Dear colleague,

The kinetic and nuclear-attraction integrals of a Slater-type orbital (STO) on its own nucleus are fixed by its exponent and two labels, and together they determine the best exponent in a Coulomb field. I derive them for you twice, once in position space and once in momentum space.

## Conventions and result

I use atomic units: lengths are in Bohr radii $a_0$, exponents in $a_0^{-1}$ and energies in hartrees $E_h$. The electron is nonrelativistic and the nucleus is a fixed point charge $Z>0$ at the origin, so the one-electron operator is

$$h=T-\frac{Z}{r},\qquad T=-\tfrac12\nabla^2 .$$

The orbital is

$$\chi(\mathbf r)=N\,r^{n-1}e^{-\zeta r}\,Y_{lm}(\hat{\mathbf r}).$$

Here $\zeta>0$, the spherical harmonic $Y_{lm}$ is normalised on the unit sphere, and $N$ normalises $\chi$. Unless I say otherwise, $n$ and $l$ are integers with $l\ge0$ and $n\ge l+1$. The radial factor has no zero for $r>0$, so you should read $n$ as fixing a power of $r$ and not as counting nodes. I write $\langle A\rangle$ for $\langle\chi|A|\chi\rangle$.

The two integrals to be proved are

$$\left\langle\frac1r\right\rangle=\frac{\zeta}{n},\tag{1}$$

$$\langle T\rangle=\frac{\zeta^2}{2}\,\frac{n+2l(l+1)}{n(2n-1)} .\tag{2}$$

The nuclear-attraction integral is $-Z$ times (1). The exponent that minimises $\langle h\rangle$ at fixed $n$ and $l$ will then turn out to be

$$\zeta_*=\frac{Z(2n-1)}{n+2l(l+1)} .\tag{3}$$

## First route: the Laplacian and the radial moments

Write $\chi=u(r)Y_{lm}/r$, with the reduced radial function

$$u(r)=N r^n e^{-\zeta r}.$$

The factor $r^2$ of the volume element cancels the $1/r^2$ in $|\chi|^2$, and the angular integral gives one. The mean of any power of $r$ is therefore a single integral over $u^2$. Euler's integral,

$$\int_0^\infty r^{\nu}e^{-\beta r}\,dr=\frac{\Gamma(\nu+1)}{\beta^{\nu+1}},\qquad \nu>-1,\quad\beta>0,$$

taken with $\nu=2n$ and $\beta=2\zeta$, fixes the normalisation:

$$N^2=\frac{(2\zeta)^{2n+1}}{\Gamma(2n+1)} .$$

The same integral with a further power of $r$ gives the moments,

$$\langle r^{\kappa}\rangle=\int_0^\infty r^\kappa u^2\,dr=\frac{\Gamma(2n+1+\kappa)}{\Gamma(2n+1)\,(2\zeta)^{\kappa}},\qquad \kappa>-2n-1 .$$

Set $\kappa=-1$ and $\kappa=-2$ in turn and use $\Gamma(y+1)=y\,\Gamma(y)$. You obtain

$$\left\langle\frac1r\right\rangle=\frac{2\zeta}{2n}=\frac{\zeta}{n},\qquad
\left\langle\frac1{r^2}\right\rangle=\frac{(2\zeta)^2}{2n(2n-1)}=\frac{2\zeta^2}{n(2n-1)} .\tag{4}$$

The first of these is (1).

For the kinetic energy I separate the Laplacian in spherical coordinates. Since $Y_{lm}$ is an eigenfunction of the squared angular momentum with eigenvalue $l(l+1)$,

$$T\chi=\frac{Y_{lm}}{r}\left[-\frac12u''+\frac{l(l+1)}{2r^2}\,u\right].$$

The first derivative of the radial function is $u'=(n/r-\zeta)u$. Differentiating once more gives

$$u''=\left[\left(\frac nr-\zeta\right)^2-\frac{n}{r^2}\right]u=\left[\frac{n(n-1)}{r^2}-\frac{2n\zeta}{r}+\zeta^2\right]u .$$

For $r>0$ the kinetic operator thus multiplies the orbital by a function of $r$:

$$T\chi=\left[-\frac{\zeta^2}{2}+\frac{n\zeta}{r}-\frac{n(n-1)-l(l+1)}{2r^2}\right]\chi .\tag{5}$$

Its mean value requires the two moments in (4). I take the radial part, which comes from $-u''/2$, first:

$$T_{\rm rad}=-\frac12\left[n(n-1)\frac{2\zeta^2}{n(2n-1)}-2\zeta^2+\zeta^2\right]
=\frac{\zeta^2}{2}\left[1-\frac{2(n-1)}{2n-1}\right]=\frac{\zeta^2}{2(2n-1)} .$$

The angular part is the mean of the centrifugal term:

$$T_{\rm ang}=\frac{l(l+1)}{2}\left\langle\frac1{r^2}\right\rangle=\frac{l(l+1)\,\zeta^2}{n(2n-1)} .$$

Over the common denominator $2n(2n-1)$ the radial part contributes $n\zeta^2$ and the angular part $2l(l+1)\zeta^2$. Their sum is (2), which completes the first derivation.

## Second route: momentum space and a generating function

I now start afresh, without the radial Laplacian, the moments (4) or the value of $N$. In momentum space the kinetic operator is multiplication by $k^2/2$. The plan of the proof is to find the integrals between two functions of the lowest power of $r$, with different exponents $a,b>0$, and to raise the power by differentiating with respect to those exponents.

Define the unnormalised function

$$g_a(\mathbf r)=r^l e^{-ar}\,Y_{lm}(\hat{\mathbf r}).$$

Each application of $-\partial_a$ supplies one factor of $r$. With the non-negative integer $q=n-l-1$, the STO is therefore

$$\chi=N\,(-\partial_a)^q g_a\big|_{a=\zeta}.\tag{6}$$

### The Fourier transform

My convention is

$$\tilde g_a(\mathbf k)=(2\pi)^{-3/2}\int e^{-i\mathbf k\cdot\mathbf r}g_a(\mathbf r)\,d^3r .$$

Expanding the plane wave in spherical waves and using the orthonormality of the harmonics leaves one term,

$$\tilde g_a=(-i)^l\,Y_{lm}(\hat{\mathbf k})\,G_a(k),\qquad
G_a(k)=\sqrt{\frac2\pi}\int_0^\infty r^{l+2}e^{-ar}j_l(kr)\,dr ,$$

where $j_l$ is the spherical Bessel function. For $l=0$ we have $j_0(kr)=\sin(kr)/(kr)$, and the integral is

$$\frac1k\,\mathrm{Im}\int_0^\infty r\,e^{-(a-ik)r}dr=\frac1k\,\mathrm{Im}\,\frac{1}{(a-ik)^2}=\frac{2a}{(k^2+a^2)^2}.$$

Rayleigh's formula, written at fixed $r$, reads

$$j_l(kr)=\frac{(-k)^l}{r^l}\left(\frac1k\frac{\partial}{\partial k}\right)^l j_0(kr).$$

Its factor $r^{-l}$ reduces the integral for general $l$ to the one just found. Each application of $k^{-1}\partial_k$ turns $(k^2+a^2)^{-\nu}$ into $-2\nu(k^2+a^2)^{-\nu-1}$. After $l$ applications, starting from $\nu=2$, you have

$$G_a(k)=\sqrt{\frac2\pi}\;\frac{2a\,(l+1)!\,(2k)^l}{(k^2+a^2)^{l+2}} .\tag{7}$$

### Overlap and kinetic energy for two exponents

By Plancherel's theorem the overlap $S=\langle g_a|g_b\rangle$ and the kinetic integral $K=\langle g_a|T|g_b\rangle$ are

$$S=\int_0^\infty k^2G_aG_b\,dk,\qquad K=\frac12\int_0^\infty k^4G_aG_b\,dk .$$

Put $s=a+b$ and $x=k-ab/k$. Multiplying out both sides confirms that

$$(k^2+a^2)(k^2+b^2)=k^2\,(x^2+s^2).$$

With the abbreviations $W=(x^2+s^2)^{-(l+2)}$ and $c_l=(2/\pi)\,4^{l+1}[(l+1)!]^2$, the two integrals become

$$S=c_l\,ab\int_0^\infty\frac{W}{k^2}\,dk,\qquad K=\frac{c_l\,ab}{2}\int_0^\infty W\,dk .$$

The substitution $k\to ab/k$ maps the half-line onto itself and reverses the sign of $x$, so it leaves $W$ unchanged. It follows that

$$ab\int_0^\infty\frac{W}{k^2}\,dk=\int_0^\infty W\,dk\equiv J .$$

Hence $S=c_lJ$ and $K=c_l\,ab\,J/2$. To find $J$, add its two forms and note that $dx=(1+ab/k^2)\,dk$, while $x$ rises from $-\infty$ to $\infty$ as $k$ runs over the half-line:

$$2J=\int_{-\infty}^{\infty}\frac{dx}{(x^2+s^2)^{l+2}}=\frac{2}{s^{2l+3}}\int_0^\infty\frac{dy}{(1+y^2)^{l+2}} .$$

The last step sets $x=sy$. The remaining integral is a finite positive number independent of both exponents. Calling its product with $c_l$ the constant $C$, I arrive at

$$S=\frac{C}{(a+b)^{2l+3}},\qquad K=\frac{ab}{2}\,S .\tag{8}$$

### The Coulomb integral

Since $e^{-ar}/r=\int_a^\infty e^{-a'r}da'$, dividing $g_a$ by $r$ amounts to integrating it over its exponent. The integral $U=\langle g_a|r^{-1}|g_b\rangle$ then follows from the overlap:

$$U=\int_a^\infty\frac{C\,da'}{(a'+b)^{2l+3}}=\frac{C}{(2l+2)\,s^{2l+2}} .$$

### Raising the power of $r$

For integers $\mu\ge-2$ define

$$\sigma_\mu(s)=C\,\frac{\Gamma(2l+3+\mu)}{\Gamma(2l+3)}\,s^{-(2l+3+\mu)} .$$

Then $S=\sigma_0$ and $U=\sigma_{-1}$, and either $-\partial_a$ or $-\partial_b$ raises the index by one. For $\mu\ge-1$, neighbouring members obey

$$\frac{\sigma_{\mu-1}}{\sigma_\mu}=\frac{s}{2l+2+\mu}.\tag{9}$$

According to (6), we must apply $(-\partial_a)^q(-\partial_b)^q$ to each of $S$, $U$ and $K$, and then set $a=b=\zeta$. The overlap becomes $\sigma_{2q}$ and the Coulomb integral becomes $\sigma_{2q-1}$. For the kinetic integral, Leibniz's rule gives $(-\partial_a)^q(a\sigma_0)=a\sigma_q-q\sigma_{q-1}$. Using the rule a second time, for $b$, yields

$$(-\partial_a)^q(-\partial_b)^qK=\tfrac12\left[ab\,\sigma_{2q}-q(a+b)\,\sigma_{2q-1}+q^2\sigma_{2q-2}\right].$$

Dividing by the overlap $\sigma_{2q}$ normalises the orbital and removes $C$. At $s=2\zeta$, and with $2l+2+2q=2n$, relation (9) gives

$$\frac{\sigma_{2q-1}}{\sigma_{2q}}=\frac{\zeta}{n},\qquad\frac{\sigma_{2q-2}}{\sigma_{2q}}=\frac{2\zeta^2}{n(2n-1)} .$$

The first ratio is $\langle1/r\rangle$, which proves (1) again. The kinetic energy is

$$\langle T\rangle=\frac{\zeta^2}{2}\left[1-\frac{2q}{n}+\frac{2q^2}{n(2n-1)}\right]
=\frac{\zeta^2}{2}\,\frac{n(2n-1)-2q(2n-1-q)}{n(2n-1)} .$$

Now $q(2n-1-q)=(n-l-1)(n+l)=n(n-1)-l(l+1)$. The numerator therefore reduces to $n+2l(l+1)$, and (2) is proved a second time.

## The optimal exponent

Write $D=n+2l(l+1)$. By either route the energy in the field $-Z/r$ is

$$E(\zeta)=\langle h\rangle=\frac{D\,\zeta^2}{2n(2n-1)}-\frac{Z\zeta}{n} .$$

This is a parabola with positive curvature. Its derivative vanishes at $\zeta_*=Z(2n-1)/D$, which is (3), and its minimum is

$$E_*=-\frac{Z^2(2n-1)}{2nD} .$$

At this exponent $\langle T\rangle=-E_*$ and $-Z\langle1/r\rangle=2E_*$, so the optimised STO satisfies the virial relation.

To compare (3) with $Z/n$, subtract:

$$\zeta_*-\frac Zn=\frac{2Z\,(n-l-1)(n+l)}{nD} .\tag{10}$$

Because $n+l>0$, the optimal exponent equals $Z/n$ if and only if $l=n-1$. For smaller $l$ it exceeds $Z/n$.

When $l=n-1$, the $1/r^2$ term in (5) vanishes, and the choice $\zeta=Z/n$ cancels the $1/r$ term against the nuclear attraction. The STO is then an eigenfunction of $h$ with energy $-Z^2/(2n^2)$. When $l<n-1$, the $1/r^2$ term survives for every exponent, so no choice of $\zeta$ makes the STO an eigenfunction.

The lowest Coulomb level of angular momentum $l$ lies at $-Z^2/[2(l+1)^2]$. The identity $nD-(2n-1)(l+1)^2=(n-l-1)^2$ gives the height of the minimum above that level:

$$E_*+\frac{Z^2}{2(l+1)^2}=\frac{Z^2\,(n-l-1)^2}{2nD\,(l+1)^2}\ \ge 0 .\tag{11}$$

## Numbers for an oxygen 2p orbital

Take as given the nuclear charge $Z$ = 8 and a 2p STO, with $n$ = 2 and $l$ = 1, of exponent $\zeta$ = 2.275. Equations (1) and (2) reduce to $\langle1/r\rangle=\zeta/2$ and $\langle T\rangle=\zeta^2/2$.

For this model orbital you get $\langle1/r\rangle$ = 1.1375 $a_0^{-1}$ and a nuclear-attraction integral of −9.100 $E_h$, or −247.6 eV. The kinetic integral is 2.588 $E_h$, or 70.42 eV. Its radial part is 0.863 $E_h$, and its angular part, 1.725 $E_h$, is twice as large.

In the table I keep the same charge and exponent for a 2s and a 3p STO, so that one label changes at a time. All entries are in atomic units.

| Quantity | 2p | 2s | 3p |
|---|---|---|---|
| $\langle1/r\rangle$ | 1.1375 | 1.1375 | 0.7583 |
| $\langle T\rangle$ | 2.588 | 0.863 | 1.208 |
| $-Z\langle1/r\rangle$ | -9.100 | -9.100 | -6.067 |
| $E(\zeta)$ | -6.512 | -8.237 | -4.859 |
| $\zeta_*$ | 4.000 | 12.000 | 5.714 |
| $Z/n$ | 4.000 | 4.000 | 2.667 |
| $E_*$ | -8.000 | -24.000 | -7.619 |

The 2s and 2p functions share one radial factor and hence one nuclear attraction. The 2s function lacks the centrifugal term, so its kinetic energy is one third of the 2p value. Its minimum, $-3Z^2/8$, lies below the Coulomb level $-Z^2/8$ of principal quantum number 2. This agrees with (11), because the lower bound for an s function is the 1s level, $-Z^2/2$.

How close can the choice of exponent bring a p function to its own lower bound, the level $-Z^2/8$? In the plot of $E(\zeta)$ for the 2p and 3p STOs at $Z$ = 8, you see the 2p parabola touch that level at $\zeta_*$ = 4.000 $a_0^{-1}$, where the orbital is an eigenfunction of $h$. The 3p parabola has its minimum at $\zeta_*$ = 5.714 $a_0^{-1}$ and stays 0.381 $E_h$ above the level there, as (11) requires.

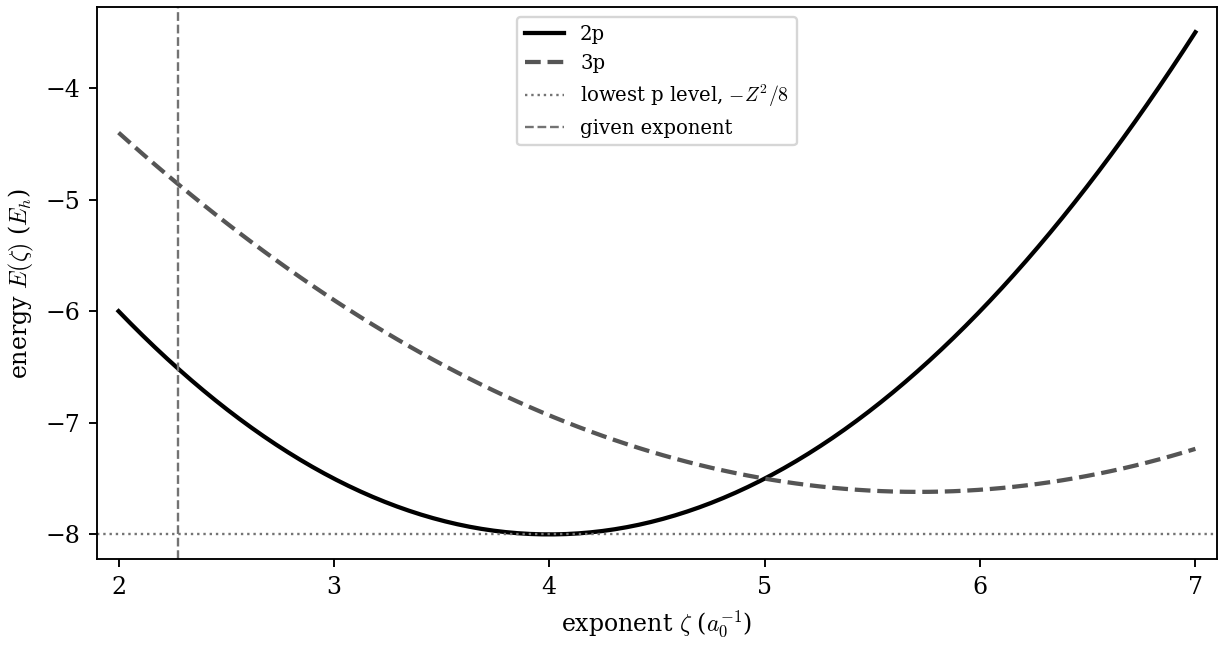

The given 2p exponent is smaller than the optimum in the bare nuclear field, and its energy lies 1.488 $E_h$ above the minimum. You can also invert (3) to define the charge for which a given exponent would be optimal:

$$Z_{\rm eff}=\frac{\zeta\,D}{2n-1} .$$

For our 2p function this is $2\zeta$ = 4.55, which is less than the nuclear charge by 3.45. For the 2s function of the same exponent it is $2\zeta/3$ = 1.52. By (10), you may replace this definition with $Z_{\rm eff}=n\zeta$ if and only if $l=n-1$.

## What each route assumes

**The first route** uses the separation of the Laplacian in spherical coordinates and the convergence of Euler's integral at the origin. The moment $\langle1/r\rangle$ converges for $n>0$, and $\langle1/r^2\rangle$ converges for $n>1/2$. No step needs $n$ to be an integer or to be at least $l+1$. Equations (1) to (3) therefore hold for every real $n>1/2$ and every integer $l\ge0$; by (10), the optimal exponent falls below $Z/n$ when $n<l+1$.

This route evaluates the kinetic energy by applying the Laplacian at $r>0$. Partial integration converts that expression into $\tfrac12\int|\nabla\chi|^2d^3r$, with boundary terms in $uu'$ and $u^2/r$. Both decay exponentially at infinity and behave as $r^{2n-1}$ at the origin, so the two forms agree for $n>1/2$. For $0<n\le1/2$ the radial integrand of the gradient form behaves as $r^{2n-2}$, and the kinetic energy diverges.

**The second route** uses Plancherel's theorem, the spherical-wave expansion and the representation of $T$ by $k^2/2$. It requires $q=n-l-1$ to be a non-negative integer, because $q$ counts differentiations. Within that range it gives more than the diagonal integrals, since (8) and its derivatives hold for unequal exponents.

It also exchanges integrals with operations on the exponents. For $a$ in a closed, bounded interval of positive values, (7) shows that $G_a$ and each of its $a$-derivatives are bounded by a constant times $k^l(1+k^2)^{-(l+2)}$. The kinetic integrand is then bounded by an integrable function that falls as $k^{-2l-4}$, and the overlap integrand by one that falls faster, which justifies differentiating under the integral. In the integrals over $r$ the factor $e^{-ar}$ supplies the corresponding bound. The exchange of integrations in $U$ is allowed by Tonelli's theorem, because its integrand is non-negative.

**Both routes** assume a single nodeless STO with one spherical harmonic, centred on a fixed point nucleus, and the nonrelativistic kinetic operator. Equations (1) and (2) are properties of that function, so they remain its one-electron integrals when you place it in a many-electron determinant. Equation (3) rests on the further premise that the quantity minimised is $\langle T-Z/r\rangle$, with $Z$, $n$ and $l$ held fixed and with no electron repulsion included.